\section*{Question}

\textbf{How much gas escapes from a leaking line if an interlock closes the supply valve?}

I am setting up a release estimate for a nitrogen trifluoride line that feeds a remote plasma source at 3 bar. The scenario is a small hole at a fitting inside a ventilated enclosure. A gas detector in the enclosure trips an interlock, and the interlock closes an isolation valve at the upstream end of the line.

My first estimate is the leak rate multiplied by the shutdown time, but that leaves out the gas in the pipe between the valve and the source. Once the valve is shut the leak rate starts to fall, and I do not see which time I should multiply it by. Is there a closed formula for the total? And can I make the total as small as I like with a faster detector and a faster valve? I would like to see it in steps that I can check.

\section*{Answer}

Take a choked leak of molar rate $\dot n_0$, fed at constant pressure $p_0$ until the valve closes at time $t_s$. If the trapped volume $V$ then vents at constant temperature $T$ to the ambient pressure $p_a$, the amount released is
\begin{equation*}
N=\dot n_0t_s+\frac{(p_0-p_a)V}{RT}.
\end{equation*}
The second term does not contain $t_s$, so a faster shutdown cannot reduce it. Problems 1 to 6 derive this formula and its consequences, and Problems 7 and 8 apply it to a model of your line.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Pressures are absolute, amounts are in moles, and $R$ is the molar gas constant. The gas is pure, ideal and non-reacting, with molar mass $M$ and a constant heat capacity ratio $\gamma$ in the range $1<\gamma\le 5/3$.
\item The line is a rigid volume $V$ between the isolation valve and a downstream valve. The downstream valve is shut throughout, which represents an idle plasma source. The gas in the line is treated as a reservoir at rest with uniform pressure $p$, held at temperature $T$ by heat from the wall.
\item The leak opens at $t=0$. A regulator keeps $p=p_0$ until $t=t_s$, when the isolation valve closes instantly and tightly.
\item The leak is a converging passage with outlet area $A$, and it discharges into surroundings at constant pressure $p_a$. The flow through it is one-dimensional, quasi-steady and isentropic. Thus the stored gas is isothermal, while a parcel crossing the leak exchanges no heat.
\item The release $N$ is the amount driven out of the line through the leak by the pressure difference. Diffusion through the hole is not part of the model.
\end{enumerate}

\subsection*{Problem 1. The leak rate}

Find the molar flow $\dot n$ through the leak at line pressure $p$. Show that above a critical pressure $p_c$ the flow is proportional to $p$ and independent of $p_a$.

\textbf{Solution.} Let $u$, $T_{\rm out}$ and $p_{\rm out}$ be the speed, temperature and pressure at the outlet. The Mach number there is $m=u/\sqrt{\gamma RT_{\rm out}/M}$. With the molar heat capacity $C_p=\gamma R/(\gamma-1)$, energy conservation in steady adiabatic flow reads
\begin{equation}
C_pT=C_pT_{\rm out}+\tfrac12Mu^2 .
\end{equation}
Inserting $Mu^2=m^2\gamma RT_{\rm out}$ and dividing by $C_pT_{\rm out}$ gives
\begin{equation}
\frac{T}{T_{\rm out}}=\theta(m),\qquad \theta(m)=1+\frac{\gamma-1}{2}m^2 .
\end{equation}
Along an isentrope of the ideal gas the pressure varies as the temperature to the power $\gamma/(\gamma-1)$. The outlet pressure, molar density and speed are therefore
\begin{equation}\label{eq:outlet}
p_{\rm out}=p\,\theta^{-\gamma/(\gamma-1)},\qquad
\frac{p_{\rm out}}{RT_{\rm out}}=\frac{p}{RT}\,\theta^{-1/(\gamma-1)},\qquad
u=m\sqrt{\frac{\gamma RT}{M\theta}} .
\end{equation}
The molar flow is the product of area, molar density and speed:
\begin{equation}\label{eq:flow}
\dot n=Ap\sqrt{\frac{\gamma}{MRT}}\;f(m),\qquad
f(m)=m\,\theta^{-(\gamma+1)/[2(\gamma-1)]} .
\end{equation}
The logarithmic derivative of $f$ is
\begin{equation}
\frac{d\ln f}{dm}=\frac1m-\frac{(\gamma+1)m}{2\theta}=\frac{1-m^2}{m\theta},
\end{equation}
so $f$ has its maximum at $m=1$. The same flow passes every cross-section of the passage, so the local area times the local value of $f$ is constant. In a converging passage $f$ must then rise all the way to the outlet, and gas starting from rest cannot reach $m=1$ before it gets there. Hence $m\le1$ at the outlet.

A subsonic jet leaves at the ambient pressure. Setting $p_{\rm out}=p_a$ in \eqref{eq:outlet} fixes its Mach number through
\begin{equation}\label{eq:sub}
p=p_a\,\theta(m)^{\gamma/(\gamma-1)} .
\end{equation}
The Mach number rises with $p$ and reaches 1 at
\begin{equation}\label{eq:pc}
p_c=p_a\left(\frac{\gamma+1}{2}\right)^{\gamma/(\gamma-1)} .
\end{equation}
For $p\ge p_c$ it stays at 1, and the leak is called choked. Equation \eqref{eq:flow} is then proportional to $p$ and free of $p_a$. From here on we take $p_0>p_c$, so the initial rate is
\begin{equation}\label{eq:n0}
\dot n_0=Ap_0\sqrt{\frac{\gamma}{MRT}}\;f(1),\qquad
f(1)=\left(\frac{2}{\gamma+1}\right)^{(\gamma+1)/[2(\gamma-1)]} .
\end{equation}
At any other line pressure, with $T$ unchanged,
\begin{equation}\label{eq:scaled}
\dot n=\dot n_0\,\frac{p}{p_0}\,\frac{f(m)}{f(1)} .
\end{equation}

\subsection*{Problem 2. The release before isolation}

The leak discharges into a well-mixed enclosure of volume $V_e$ at $p_a$ and $T$, which initially holds clean air. An exhaust draws a constant volume flow $Q$ that exceeds the volume flow of the leak, and incoming air makes up the difference. The alarm condition is that the mole fraction $x$ of leaked gas reaches $x_a$. The valve closes a fixed delay $t_\ell$ later, where $t_\ell$ stands for sampling, sensor response, logic and valve action together. Find $t_s$ and the amount released up to that time.

\textbf{Solution.} The enclosure holds $n_e=p_aV_e/(RT)$ moles of mixture, and the exhaust removes $q=p_aQ/(RT)$ moles per unit time. Before isolation the line pressure is $p_0$, so the leak runs at the constant rate $\dot n_0$. The balance of leaked gas in the enclosure is
\begin{equation}
n_e\frac{dx}{dt}=\dot n_0-qx,\qquad x(0)=0,
\end{equation}
with the solution
\begin{equation}
x(t)=x_\infty\left(1-e^{-t/\tau_e}\right),\qquad
x_\infty=\frac{\dot n_0}{q},\qquad \tau_e=\frac{V_e}{Q}.
\end{equation}
If $x_\infty\le x_a$, the alarm level is not reached at any finite time and the interlock does not act. We therefore add the premise $\dot n_0>qx_a$. Solving $x(t_d)=x_a$ gives the detection time $t_d$ and the isolation time:
\begin{equation}\label{eq:ts}
t_d=-\tau_e\ln\left(1-\frac{x_a}{x_\infty}\right),\qquad t_s=t_d+t_\ell .
\end{equation}
The amount released while the line is still being fed is
\begin{equation}\label{eq:Nf}
N_f=\dot n_0t_s .
\end{equation}
During this interval the regulator replaces each mole that escapes. At the moment of isolation the line therefore holds its full initial inventory $p_0V/(RT)$, whatever the value of $t_s$.

\subsection*{Problem 3. Venting while the leak is choked}

Let $s=t-t_s$ be the time since isolation. Find the line pressure as a function of $s$, the duration $s_1$ of choked flow, and the amount $N_1$ released in that time.

\textbf{Solution.} The line holds $pV/(RT)$ moles and receives no more gas. With $V$ and $T$ constant, its mole balance is
\begin{equation}\label{eq:balance}
\frac{V}{RT}\frac{dp}{ds}=-\dot n .
\end{equation}
While the leak is choked, $m=1$ and \eqref{eq:scaled} reduces to $\dot n=\dot n_0p/p_0$. Then $dp/ds=-p/\tau$, and
\begin{equation}\label{eq:tau}
p=p_0e^{-s/\tau},\qquad \dot n=\dot n_0e^{-s/\tau},\qquad
\tau=\frac{p_0V}{\dot n_0RT}.
\end{equation}
The time constant $\tau$ is the initial inventory divided by the initial rate. Since $\dot n_0$ is proportional to $Ap_0$, the time constant is proportional to $V/A$ and independent of $p_0$.

The choked stage ends when the pressure has fallen to $p_c$, after a time
\begin{equation}\label{eq:s1}
s_1=\tau\ln\frac{p_0}{p_c}.
\end{equation}
Integrating the rate over this stage gives
\begin{equation}\label{eq:N1}
N_1=\int_0^{s_1}\dot n_0e^{-s/\tau}\,ds
=\dot n_0\tau\left(1-\frac{p_c}{p_0}\right)=\frac{(p_0-p_c)V}{RT}.
\end{equation}

\subsection*{Problem 4. Venting after the leak has become subsonic}

Show that the pressure falls from $p_c$ to $p_a$ in a finite time $s_2$. Find the amount $N_2$ released in this stage by integrating the flow rate.

\textbf{Solution.} Use the outlet Mach number as the variable. By \eqref{eq:sub} it falls from 1 to 0 as the pressure falls from $p_c$ to $p_a$. Equations \eqref{eq:scaled} and \eqref{eq:balance} give the first relation below, and differentiating \eqref{eq:sub} gives the second:
\begin{equation}
\frac{d\ln p}{ds}=-\frac{f(m)}{\tau f(1)},\qquad
\frac{d\ln p}{dm}=\frac{\gamma m}{\theta}.
\end{equation}
Divide the second by the first and insert $f$ from \eqref{eq:flow}. The factor $m$ cancels, which leaves
\begin{equation}\label{eq:dsdm}
\frac{ds}{dm}=-\tau\gamma f(1)\,\theta^{k},\qquad k=\frac{3-\gamma}{2(\gamma-1)} .
\end{equation}
The duration of the subsonic stage is
\begin{equation}\label{eq:s2}
s_2=\tau\gamma f(1)\int_0^1\theta(m)^k\,dm .
\end{equation}
Because $k>0$, the integrand rises from 1 at $m=0$ to $[(\gamma+1)/2]^k$ at $m=1$. The product of this largest value and $f(1)$ is $2/(\gamma+1)$, so
\begin{equation}
\gamma f(1)\,\tau<s_2<\frac{2\gamma}{\gamma+1}\,\tau .
\end{equation}
The venting thus ends at the finite time $s_1+s_2$ after isolation.

For the amount released, multiply the rate \eqref{eq:scaled} by $|ds/dm|$ from \eqref{eq:dsdm}. Use $f(m)\theta^k=m/\theta$, the pressure \eqref{eq:sub}, and $\dot n_0\tau/p_0=V/(RT)$:
\begin{equation}
N_2=\frac{p_aV}{RT}\int_0^1\gamma m\,\theta^{1/(\gamma-1)}\,dm .
\end{equation}
The integrand is the derivative of $\theta^{\gamma/(\gamma-1)}$ with respect to $m$. This function equals 1 at $m=0$ and $p_c/p_a$ at $m=1$, and therefore
\begin{equation}\label{eq:N2}
N_2=\frac{(p_c-p_a)V}{RT}.
\end{equation}

\subsection*{Problem 5. The total release}

Add the three stages. Express the total as the initial rate multiplied by a time, and find how much gas stays in the line.

\textbf{Solution.} In the sum of \eqref{eq:N1} and \eqref{eq:N2} the critical pressure cancels. The amount vented after isolation is
\begin{equation}\label{eq:Nv}
N_v=N_1+N_2=\frac{(p_0-p_a)V}{RT}.
\end{equation}
Adding the feed term \eqref{eq:Nf} gives the result:
\begin{equation}\label{eq:total}
\boxed{\,N=\dot n_0t_s+\frac{(p_0-p_a)V}{RT}\,}
\end{equation}
The released mass is $MN$. The vented amount $N_v$ contains neither $A$ nor $M$ nor $\gamma$. These quantities set the duration of the venting through \eqref{eq:s1} and \eqref{eq:s2}, so a smaller hole lets out the same $N_v$ over a longer time.

The time by which the initial rate has to be multiplied follows on factoring out $\dot n_0$:
\begin{equation}\label{eq:tv}
N=\dot n_0\,(t_s+t_v),\qquad
t_v=\frac{N_v}{\dot n_0}=\tau\left(1-\frac{p_a}{p_0}\right).
\end{equation}
The equivalent venting time $t_v$ is shorter than the actual duration $s_1+s_2$, because the rate during venting is below $\dot n_0$.

When the flow stops, the line still holds
\begin{equation}\label{eq:rest}
n_{\rm rest}=\frac{p_aV}{RT}
\end{equation}
moles of undiluted gas. If a scenario also counts this remainder as released, for instance because the line is opened afterwards, its total is $N+n_{\rm rest}=\dot n_0t_s+p_0V/(RT)$.

\subsection*{Problem 6. What a faster shutdown can achieve}

(a) What fraction of the release can be removed by shortening $t_s$?

(b) Replace the instantaneous valve by one that closes gradually and allows no backflow. Can any closing law bring the release below $N_v$?

(c) Replace isothermal venting by adiabatic venting, followed by slow rewarming to $T$. Does the total change?

\textbf{Solution.} (a) By \eqref{eq:total}, $N$ is linear in $t_s$ with slope $\dot n_0$ and intercept $N_v$. Even the limit $t_s\to0$ removes no more than the fraction
\begin{equation}\label{eq:fraction}
\frac{N-N_v}{N}=\frac{t_s}{t_s+t_v}.
\end{equation}
The feed term is the larger part of the release if $t_s>t_v$, and the vented term is the larger part if $t_s<t_v$.

(b) Let $\dot n_{\rm in}(t)\ge0$ be the flow through the isolation valve, and let it vanish after some finite time. The amount $n$ in the line obeys $dn/dt=\dot n_{\rm in}-\dot n$. Integrate from the initial state, $n=p_0V/(RT)$, to the final state, $n=p_aV/(RT)$:
\begin{equation}\label{eq:general}
N=\int_0^\infty\dot n_{\rm in}\,dt+\frac{(p_0-p_a)V}{RT}\;\ge\;N_v .
\end{equation}
No closing law brings the release below $N_v$. This argument uses the two end states and makes no use of the flow law of the leak, so it also confirms \eqref{eq:Nv} independently of Problems 3 and 4.

As an example, let the inflow stay at $\dot n_0$ until $t_s$ and then fall linearly to zero during a stroke time $t_c$. The integral in \eqref{eq:general} is $\dot n_0(t_s+t_c/2)$. The stroke adds half its duration to the effective isolation time and leaves the second term unchanged.

(c) Without heat from the wall, the gas that remains in the line expands isentropically. When it reaches $p_a$ its temperature is
\begin{equation}\label{eq:Tf}
T_f=T\left(\frac{p_a}{p_0}\right)^{(\gamma-1)/\gamma}.
\end{equation}
The line then holds $p_aV/(RT_f)$ moles, and the amount vented so far is
\begin{equation}\label{eq:Nad}
N_{\rm ad}=\frac{p_0V}{RT}-\frac{p_aV}{RT_f}
=\frac{p_0V}{RT}\left[1-\left(\frac{p_a}{p_0}\right)^{1/\gamma}\right].
\end{equation}
This is less than $N_v$, since $T_f<T$. As the gas warms back to $T$ at the constant pressure $p_a$, it expands and expels a further $(p_aV/R)(1/T_f-1/T)$ moles. The two contributions add up to $(p_0-p_a)V/(RT)$, so the total is again \eqref{eq:total}.

\subsection*{Problem 7. Nitrogen trifluoride feed to a remote plasma source}

A line carries NF$_3$, of molecular mass 71 amu, at an absolute pressure of $p_0=$ 3 bar. The following values are all assumed parameters of a model installation, and the results below belong to that model.

\begin{center}
\begin{tabular}{ll}
\hline
Assumed parameter & Value \\
\hline
Ambient pressure $p_a$ & 1 bar \\
Temperature $T$ & 300 K \\
Heat capacity ratio $\gamma$ & 1.2 \\
Length $L$ between the valves & 25 m \\
Bore $D$ of the line & 5 mm \\
Outlet diameter $d$ of the leak & 0.2 mm \\
Enclosure volume $V_e$ & 0.5 m$^3$ \\
Exhaust flow $Q$ & 0.025 m$^3$/s \\
Alarm level $x_a$ & 20 ppm by mole \\
Delay $t_\ell$ & 15 s \\
\hline
\end{tabular}
\end{center}

(a) Check the premises and find the leak rate and the isolation time.

(b) Find the course of the venting and the total release.

(c) Repeat the estimate for assumed leak diameters of 0.05 mm and 0.5 mm.

\textbf{Solution.} (a) Equation \eqref{eq:pc} gives $p_c=$ 1.77 bar. This is below $p_0$, so the leak starts choked. The molar mass is $M=$ 71.0 g/mol, the outlet area is $A=\pi d^2/4=$ 0.0314 mm$^2$, and $f(1)=$ 0.592. From \eqref{eq:n0} the initial rate is $\dot n_0=$ 0.459 mmol/s, or 32.6 mg/s.

The exhaust carries $q=$ 1.00 mol/s, which exceeds $\dot n_0$. The mole fraction in the enclosure heads for $x_\infty=$ 458 ppm with the time constant $\tau_e=$ 20 s. This is above the alarm level, so the interlock acts. By \eqref{eq:ts} the detection time is $t_d=$ 0.892 s, and the valve closes at $t_s=$ 15.9 s. The feed term is $N_f=$ 7.30 mmol.

(b) The trapped volume is $V=\pi D^2L/4=$ 491 cm$^3$. It holds 59.0 mmol at isolation, and \eqref{eq:tau} gives $\tau=$ 129 s. The choked stage lasts $s_1=$ 67.7 s and releases $N_1=$ 24.2 mmol. The integral in \eqref{eq:s2} has the value 1.17, so the subsonic stage lasts $s_2=$ 107 s, and it releases $N_2=$ 15.2 mmol. Gas therefore goes on escaping for 174 s after the valve has closed.

The vented term is $N_v=$ 39.4 mmol, or 2.79 g. The total \eqref{eq:total} is $N=$ 46.7 mmol, which is 3.31 g of NF$_3$. Of this, 84.4\% escapes after isolation. The estimate ``leak rate times shutdown time'' is too small by a factor of 6.39, because it omits the equivalent venting time $t_v=$ 85.7 s. By \eqref{eq:rest}, another 19.7 mmol stays in the line.

In the adiabatic variant of Problem 6, equations \eqref{eq:Tf} and \eqref{eq:Nad} give $T_f=$ 250 K and $N_{\rm ad}=$ 35.4 mmol. Rewarming then expels the remaining 3.95 mmol of $N_v$.

(c) The rate $\dot n_0$ scales as $d^2$ and $t_v$ as $d^{-2}$, while $N_v$ stays the same. The isolation time has to be recomputed from \eqref{eq:ts} for each diameter.

\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ (mm) & $\dot n_0$ (mmol/s) & $t_s$ (s) & $t_v$ (s) & $N_f$ (mmol) & $N$ (mmol) \\
\hline
0.05 & 0.0287 & 39.0 & 1371 & 1.12 & 40.5 \\
0.2 & 0.459 & 15.9 & 85.7 & 7.30 & 46.7 \\
0.5 & 2.87 & 15.1 & 13.7 & 43.5 & 82.8 \\
\hline
\end{tabular}
\end{center}

For the two smaller holes $t_s<t_v$, and most of the release comes after isolation. For the largest hole $t_s>t_v$, and the feed term is the larger one. The detection premise $\dot n_0>qx_a$ sets a lower limit on the diameters that the calculation covers. With the values of part (a), that limit is $d\sqrt{x_a/x_\infty}=$ 0.0418 mm.

\subsection*{Problem 8. A faster interlock or a shorter trapped line?}

Assume that the release from the line of Problem 7 is to be kept below 1 g. Two changes are proposed, both with assumed values. One cuts the delay to $t_\ell=$ 1 s. The other moves the isolation valve towards the plasma source, so that $L=$ 2 m, with the leak still between the two valves.

(a) Compare the changes for the 0.2 mm hole.

(b) Find the greatest trapped length that meets the limit with the original delay.

(c) Decide which changes are needed for the 0.5 mm hole.

\textbf{Solution.} (a) The shorter delay acts on the first term of \eqref{eq:total} and leaves the second unchanged. Moving the valve acts on the second term, which is proportional to $L$. It leaves the first unchanged, since neither \eqref{eq:n0} nor \eqref{eq:ts} contains $V$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Design & $t_s$ (s) & $N_f$ (mmol) & $N_v$ (mmol) & $MN$ (g) \\
\hline
Original & 15.9 & 7.30 & 39.4 & 3.31 \\
Shorter delay & 1.89 & 0.869 & 39.4 & 2.86 \\
Shorter line & 15.9 & 7.30 & 3.15 & 0.742 \\
Both & 1.89 & 0.869 & 3.15 & 0.285 \\
\hline
\end{tabular}
\end{center}

The shorter delay lowers the release by 13.8\%. By \eqref{eq:fraction}, even isolation at $t_s=0$ would lower it by no more than 15.6\%. The vented mass of 2.79 g is by itself above the limit, so no shutdown time meets the limit with the original line. The shorter line lowers the release by 77.6\% and meets the limit with the original delay.

The comparison of the two changes by \eqref{eq:total} is drawn in the figure, which shows the released mass against $t_s$ for the 0.2 mm hole at $p_0=$ 3 bar, with trapped lengths of 25 m and 2 m. Both lines run parallel to the estimate ``leak rate times shutdown time'' and lie above it by the vented mass, 2.79 g and 0.224 g respectively. A faster interlock only moves the release along its line towards that intercept, whereas moving the valve lowers the whole line and brings it below the limit for $t_s<$ 23.8 s.

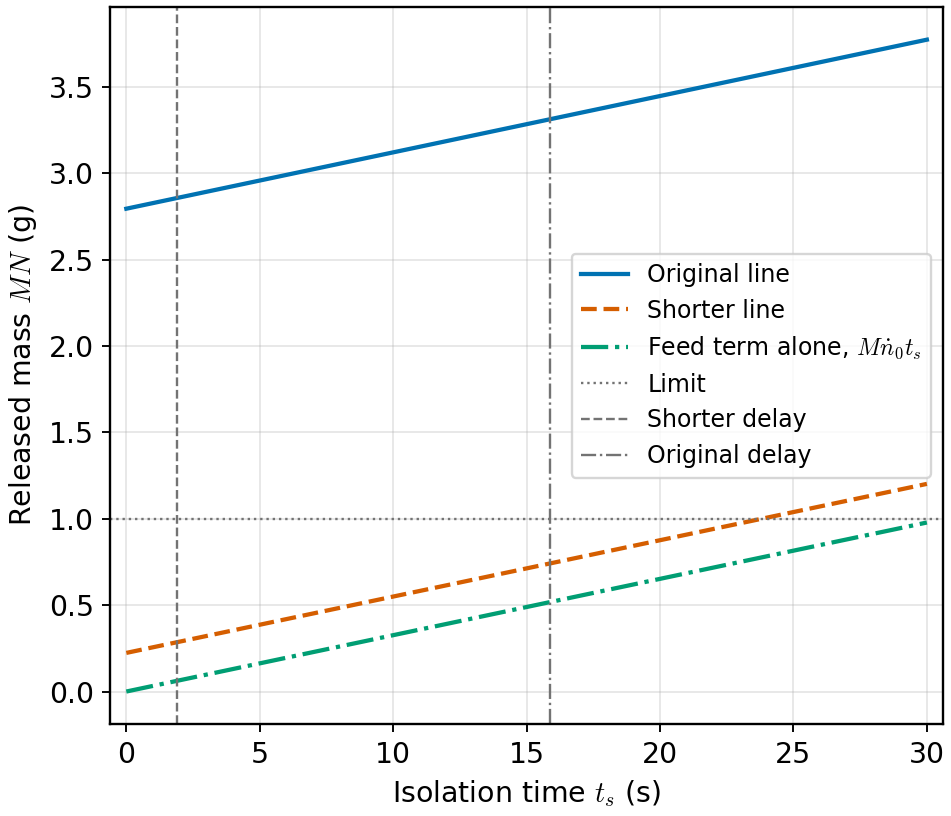

(b) The mass limit corresponds to $N_{\max}=$ 14.1 mmol. Provided that $\dot n_0t_s<N_{\max}$, solving \eqref{eq:total} for the volume gives
\begin{equation}\label{eq:Vmax}
V_{\max}=\frac{RT\,(N_{\max}-\dot n_0t_s)}{p_0-p_a}.
\end{equation}
For the 0.2 mm hole this condition holds, and $V_{\max}=$ 84.6 cm$^3$. With the given bore, the trapped length must stay below 4.31 m.

(c) For the 0.5 mm hole and the original delay, the feed term alone amounts to 3.09 g. This exceeds the limit, so the condition attached to \eqref{eq:Vmax} fails and no valve position is sufficient. The shorter delay alone is insufficient as well, because the original line still vents 2.79 g. With both changes, the feed term is 0.232 g and the vented term is 0.224 g. Their sum, 0.456 g of NF$_3$, meets the limit of 1 g.